Self-diffusion in a strained germanium film: a wrong stress coefficient and its repair

The attempt in section 2 is wrong. In it I put a germanium film under tension by lowering its Ge content, charge the whole change of diffusivity to the stress, and arrive at a hydrostatic activation volume of the wrong sign. Sections 3 and 4 locate the fault, sections 5 and 6 mend it, and section 7 gives its size.

1. Conventions and model

Axes 1, 2 and 3 are the cube axes of a diamond lattice, with 3 normal to the free (001) surface of the film. Stress is positive in tension. Biaxial stress means σ₁₁ = σ₂₂ = σ with all other components zero, and hydrostatic pressure means σᵢⱼ = −pδᵢⱼ. Repeated indices i, j are summed. I write k for Boltzmann's constant, Ω for the volume per atom and D₃₃ for the diffusivity of a Ge tracer along the normal. For a given crystal at a fixed temperature T, I define

V = −kT ∂ln D₃₃/∂p,   S = kT ∂ln D₃₃/∂σ.   (1)

V is the hydrostatic activation volume. S, also a volume, is the biaxial stress coefficient. For defects equilibrated at the free surface the two are related by

S = (2/3)(V ∓ Ω) + A,   A = (Vᵐ₁₁ + Vᵐ₂₂ − 2Vᵐ₃₃)/3,   (2)

where Vᵐᵢⱼ is the migration volume tensor. The upper sign belongs to vacancies and the lower to interstitials throughout. Section 5 derives (2) and shows that A = 0 for the vacancy jump of my model. My aim is to find S from films and then V from (2).

A film with in-plane strain ε₁₁ = ε₂₂ = ε carries no normal stress, so Hooke's law gives C₁₁ε₃₃ + 2C₁₂ε = 0. Putting this ε₃₃ into σ = (C₁₁ + C₁₂)ε + C₁₂ε₃₃ gives

σ = Yε,   Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (3)

The compiled values for Ge, C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015), give Y = 141 GPa. I assume that they hold at the anneal temperature, T = 900 K, and for all compositions used.

The films are Ge-rich Si₁₋ₓGeₓ, with x the Ge fraction. I give the relaxed alloy the lattice parameter a[1 − η(1 − x)], with assumed values a = 0.57 nm and η = 0.04. Eight atoms per cubic cell make Ω = a³/8 = 0.0231 nm³. Each film stays uniform and coherent on a thick relaxed substrate of Ge fraction xₛ. To first order in the misfit its strain is η(xₛ − x), and its stress is

σ = Yη(xₛ − x).   (4)

The diffusivity readings below are synthetic. They come from a vacancy model whose assumed parameters are listed in section 6, so the numerical results belong to that model and are not properties of real germanium. Each reading is a ratio to D_ref, the diffusivity in pure, unstressed Ge at the same temperature.

2. The attempt (wrong)

I take a pure Ge substrate, xₛ = 1, and a series of films with slightly less Ge. By (4) they are in tension, and the tension grows as x falls. The readings are:

x | σ (MPa) | D₃₃/D_ref | kT ln(D₃₃/D_ref) (meV)
1 | 0 | 1 | 0
0.99 | 56.5 | 0.861 | −11.6
0.98 | 113 | 0.741 | −23.3
0.96 | 226 | 0.549 | −46.5

The last column is proportional to σ. I argue that films so close to pure Ge can be treated as Ge under stress, and that the straight line confirms the linear stress dependence I expected. So I identify the stress coefficient with the slope of the series:

S = kT (d ln D₃₃/dσ) along the series.   (5, wrong)

Calling this slope S_app, I find from a least-squares line through the origin that S_app = −1.42 Ω. With the vacancy sign and A = 0, equation (2) then gives

V_app = Ω + (3/2)S_app = −1.14 Ω.   (6, wrong)

I conclude, wrongly, that the activation volume of self-diffusion is negative, so that hydrostatic pressure speeds up diffusion in the pure Ge film.

3. The symptom

Result (6) makes a prediction that I can check without any alloy. At a pressure p = 0.5 GPa, pure Ge should have

D₃₃/D_ref = exp(−V_app p/kT) = 2.88.

The reading at that pressure is 0.521. Diffusion has slowed down where I predicted that it would speed up, and by (1) the reading corresponds to V = 0.700 Ω.

I try two rescues. The first is to change the defect. With the interstitial sign and A = 0, equation (2) turns the same slope into V = −Ω + (3/2)S_app = −3.14 Ω, which is further from the pressure reading than before. The second is to keep the vacancy and let the anisotropy absorb the mismatch. That takes A = S_app − (2/3)(V − Ω) = −1.22 Ω. This reconciles the two numbers, but it requires a different jump from the one I assumed, for which symmetry gives A = 0. The pressure reading thus shows that some premise is false without telling me which.

A control film settles the matter. I take the composition x = 0.96 again, now on a substrate with xₛ = x, so that its stress is zero. If stress were the whole cause of the trend in the table, this film would have D₃₃/D_ref = 1, whatever the values of S, V and A. Its reading is 0.597, against 0.549 for the stressed film of the same composition. Of the drop in ln D₃₃ that I charged to stress, 86 percent is still there when the stress is gone. No choice of defect or anisotropy in (2) can account for this, because each of them multiplies a stress that vanishes.

4. The faulty line

The fault is in (5). The derivative in (1) is taken for a given crystal, that is, at fixed x. Along my series x changes together with σ. I define the chemical coefficient at fixed stress,

χ = kT ∂ln D₃₃/∂x,

which is an energy and is positive if added Ge speeds up diffusion. The chain rule gives

kT (d ln D₃₃/dσ) along the series = S + χ dx/dσ.

At fixed xₛ, equation (4) gives dx/dσ = −1/(Yη). What I measured was therefore

S_app = S − χ/(Yη).   (7)

Line (5) sets χ to zero without saying so. Neither of my arguments for it stands.

The first argument was that the films are nearly pure. The chemical change in kT ln D₃₃ is −χ(1 − x), and it does tend to zero as x approaches 1. But the mechanical change, SYη(1 − x), tends to zero at the same rate. Their ratio does not contain x, so a more dilute series has the same error in its slope.

The second argument was the straight line. To first order in 1 − x and σ, each film obeys

kT ln(D₃₃/D_ref) = −χ(1 − x) + Sσ.   (8)

On the Ge substrate the right side is (SYη − χ)(1 − x), which is proportional to σ for any χ. If I add an arbitrary energy δ to χ and add δ/(Yη) to S, every reading in the table stays the same. The series determines the single combination SYη − χ, and further films on the same substrate repeat the same equation.

5. The mended derivation

I now derive (2) with the composition kept in view. My premises are these. One kind of defect, in one charge state, carries the tracer. The defects are dilute and in equilibrium with kink sites on the free (001) surface. The defect at rest has tetrahedral symmetry. The alloy is treated as an average crystal whose free energies depend on x. Free energies are kept to first order in stress, and changes in the prefactor of D₃₃ are neglected.

Work done by the stress. Suppose an atomic event changes the mean strain of an unloaded crystal of volume W by ΔVᵢⱼ/W. This defines the volume tensor ΔVᵢⱼ of the event. Under a constant stress the load does the work σᵢⱼΔVᵢⱼ, and the Gibbs energy of the event is lowered by that amount.

My film is held at fixed in-plane strain by its substrate, so I check that the same term appears there. The event reduces the elastic parts of the in-plane strains by ΔV₁₁/W and ΔV₂₂/W, while the free surface moves without doing work. To first order the stored elastic energy changes by Wσ(−ΔV₁₁/W − ΔV₂₂/W) = −σ(ΔV₁₁ + ΔV₂₂). This is −σᵢⱼΔVᵢⱼ for biaxial stress, as required.

Formation. To make a vacancy I move an atom from the interior to a kink. The kink advances and the surface energy is unchanged. Repeating the transfer builds new (001) layers, so each transfer extends the crystal by the volume Ω along axis 3 and by nothing in the plane. To make an interstitial I take an atom from a kink, which removes Ω along the same axis. In either case the lattice also relaxes around the defect, by a volume Vʳ. Tetrahedral symmetry makes the relaxation tensor isotropic, and the formation volume tensor is

Vᶠᵢⱼ = ±Ω δᵢ₃δⱼ₃ + (Vʳ/3)δᵢⱼ.   (9)

With Gᶠ(x) the formation free energy at zero stress, the equilibrium fraction of sites holding a defect is

c = exp{−[Gᶠ(x) − σᵢⱼVᶠᵢⱼ]/kT}.

Migration. The tensor Vᵐᵢⱼ describes the passage from the defect at rest to the saddle point of its jump. With Gᵐ(x) the barrier at zero stress and ν the attempt frequency, transition-state theory gives the jump rate

Γ = ν exp{−[Gᵐ(x) − σᵢⱼVᵐᵢⱼ]/kT}.

I require that all jumps which carry the tracer along axis 3 share the same Gᵐ, the same Vᵐ₁₁ + Vᵐ₂₂ and the same Vᵐ₃₃. They then have a common rate under either load, and D₃₃ is proportional to cΓ. Writing G = Gᶠ + Gᵐ and D₀ for the constant prefactor,

kT ln(D₃₃/D₀) = −G(x) + σᵢⱼ(Vᶠᵢⱼ + Vᵐᵢⱼ).   (10)

The term G(x) is the one my attempt left out. At zero stress χ = −dG/dx. It drops out of a derivative taken at fixed x, and I now take two such derivatives.

Hydrostatic load. With σᵢⱼ = −pδᵢⱼ, the stress term in (10) is −p times the trace of the two tensors. By (1),

V = ±Ω + Vʳ + Vᵐ₁₁ + Vᵐ₂₂ + Vᵐ₃₃.   (11)

Biaxial load. The stress now picks out the 11 and 22 components. The surface term ±Ω sits in the 33 component, where the stress is zero, so it does no work:

S = (2/3)Vʳ + Vᵐ₁₁ + Vᵐ₂₂.   (12)

Elimination of Vʳ. From (11), Vʳ = V ∓ Ω − (Vᵐ₁₁ + Vᵐ₂₂ + Vᵐ₃₃). In (12) each in-plane migration component then has the weight 1 − 2/3 = 1/3, and the normal component has the weight −2/3. Hence

kT (∂ln D₃₃/∂σ) at fixed x = (2/3)(V ∓ Ω) + (Vᵐ₁₁ + Vᵐ₂₂ − 2Vᵐ₃₃)/3.   (13)

This is (2), with the condition of fixed composition written out. The relation itself was sound, and I had fed it the wrong derivative.

The vacancy jump. In my model a vacancy exchanges with one of its four nearest neighbours, along a ⟨111⟩ direction with unit vector u, and the saddle point keeps the threefold axis of that bond. A symmetric tensor with such an axis has one longitudinal principal value v∥ and two equal transverse values v⊥:

Vᵐᵢⱼ = v⊥δᵢⱼ + (v∥ − v⊥)uᵢuⱼ.

For each of the four bonds u₁² = u₂² = u₃² = 1/3. All three diagonal components therefore equal (v∥ + 2v⊥)/3, and the four jumps meet the requirement of a common rate. It also follows that A = 0, even when v∥ differs from v⊥. For this mechanism (13) becomes

S = (2/3)(V − Ω),   or   V = Ω + (3/2)S.   (14)

A vacancy with V between 0 and Ω thus has a negative S: pressure and biaxial tension both slow its diffusion. A negative stress coefficient does not by itself imply a negative activation volume.

6. The readings analysed again

The assumed parameters behind the readings are Vʳ = −0.5 Ω, v∥ = 0.4 Ω and v⊥ = −0.1 Ω, all independent of x, together with a linear free energy G(x) = G(1) + χ(1 − x) with an assumed χ = 1 eV. With these choices (10) reduces to (8) for the films, and (11) and (12) give V = 0.700 Ω and S = −0.200 Ω. A correct analysis has to recover these values from the readings.

To separate the two terms of (8) I need to change σ without changing x, and (4) shows that the substrate does this. I use the two films with x = 0.96. The one on Ge carries σ = 226 MPa and has the diffusivity D_str. The one on the matched substrate carries no stress and has the diffusivity D_rel. Subtracting their two equations (8) cancels the chemical term:

S = (kT/σ) ln(D_str/D_rel) = −0.200 Ω.   (15)

The unstressed film, compared with pure Ge, gives the chemical coefficient:

χ = −kT ln(D_rel/D_ref)/(1 − x) = 1 eV.

Putting (15) into (14) gives V = 0.700 Ω. This agrees with the pressure reading of section 3, with the vacancy sign and with A = 0. The anisotropy that my second rescue called for was the term −χ/(Yη) of (7) under another name.

A further check uses a film that contains no silicon. Pure Ge on a substrate with xₛ = 0.96 is compressed, with σ = −226 MPa. Equation (8) gives it D₃₃/D_ref = 1.09, where the slope of the attempt would give 1.82. Its stress is opposite to that of the alloy film on Ge, so the stress terms cancel in the product of their two ratios. That product is 0.597, equal to the reading of the unstressed alloy, as (8) demands.

The steep line of my attempt cuts across two shallow, parallel lines of fixed composition, x = 1 and x = 0.96, when I plot kT ln(D₃₃/D_ref) against σ at T = 900 K. The parallel lines follow (8), with the true slope S, and lie apart by the chemical term χ(1 − x) = 40 meV. The series on the Ge substrate passes from one to the other as its Ge content falls, so the line fitted to it has the slope S_app and misses both the unstressed alloy and the compressed Ge film.

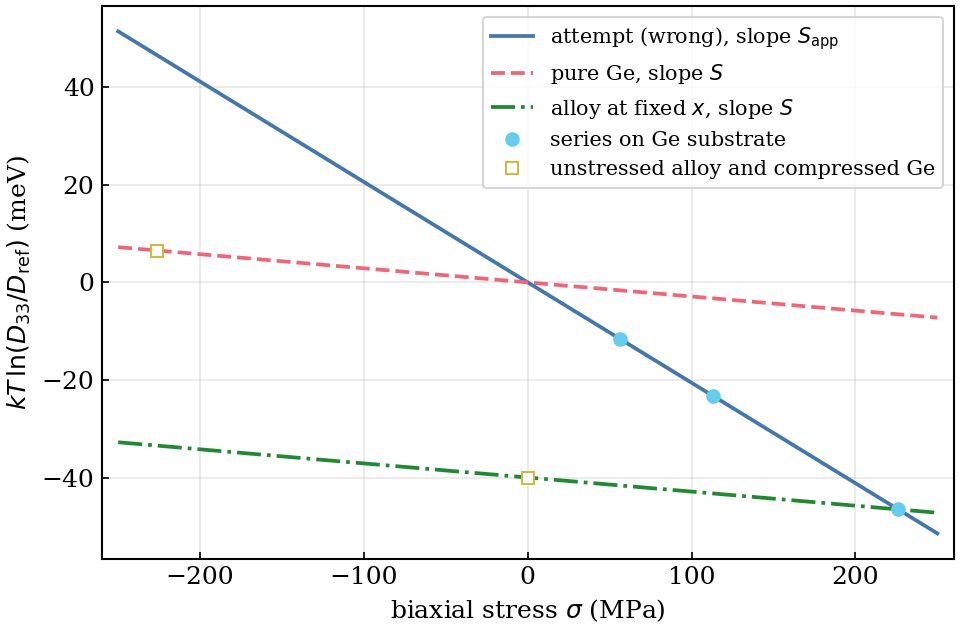

7. The size of the error

From (7) and (14), the errors in the two volumes are

S_app − S = −χ/(Yη),   V_app − V = −3χ/(2Yη).   (16)

In units of Ω, both are set by the ratio of χ to the energy YηΩ, which is 0.817 eV here. The error in S is −1.22 Ω, which makes the apparent coefficient 7.12 times the true one. The error in V is −1.84 Ω, larger in magnitude than V itself.

To see what this does to a prediction, I apply both coefficients to a pure Ge film with an in-plane strain of magnitude 0.005, for which |σ| = 0.706 GPa. The diffusivity ratio is exp(SYε/kT), so YS is the change of kT ln D₃₃ per unit strain.

Quantity | attempt (wrong) | mended
S/Ω | −1.42 | −0.200
V/Ω | −1.14 | 0.700
YS (eV) | −29.1 | −4.08
D₃₃/D_ref in tension | 0.153 | 0.769
D₃₃/D_ref in compression | 6.52 | 1.30
D₃₃/D_ref at p = 0.5 GPa | 2.88 | 0.521

By (16), the wrong and the correct predictions for the strained pure film stand in the ratio

D₃₃(attempt)/D₃₃(mended) = exp[−χε/(ηkT)].   (17)

The modulus Y has cancelled. In tension, (17) is the chemical factor of an alloy with silicon fraction ε/η, which the attempt has assigned to a film containing no silicon. At the strain chosen, the attempt is too low by a factor of 5.01 in tension and too high by the same factor in compression.

Since χ is an assumed parameter, I also ask how small it would have to be for the attempt to survive. By (16), the slope of the series lies within a tenth of S when |χ| < |S|Yη/10, which is 16.3 meV for this model. The inferred activation volume changes sign when χ exceeds (2/3)VYη = 0.381 eV. The assumed χ lies above that threshold, and so the attempt turned the model's activation volume of 0.700 Ω into −1.14 Ω.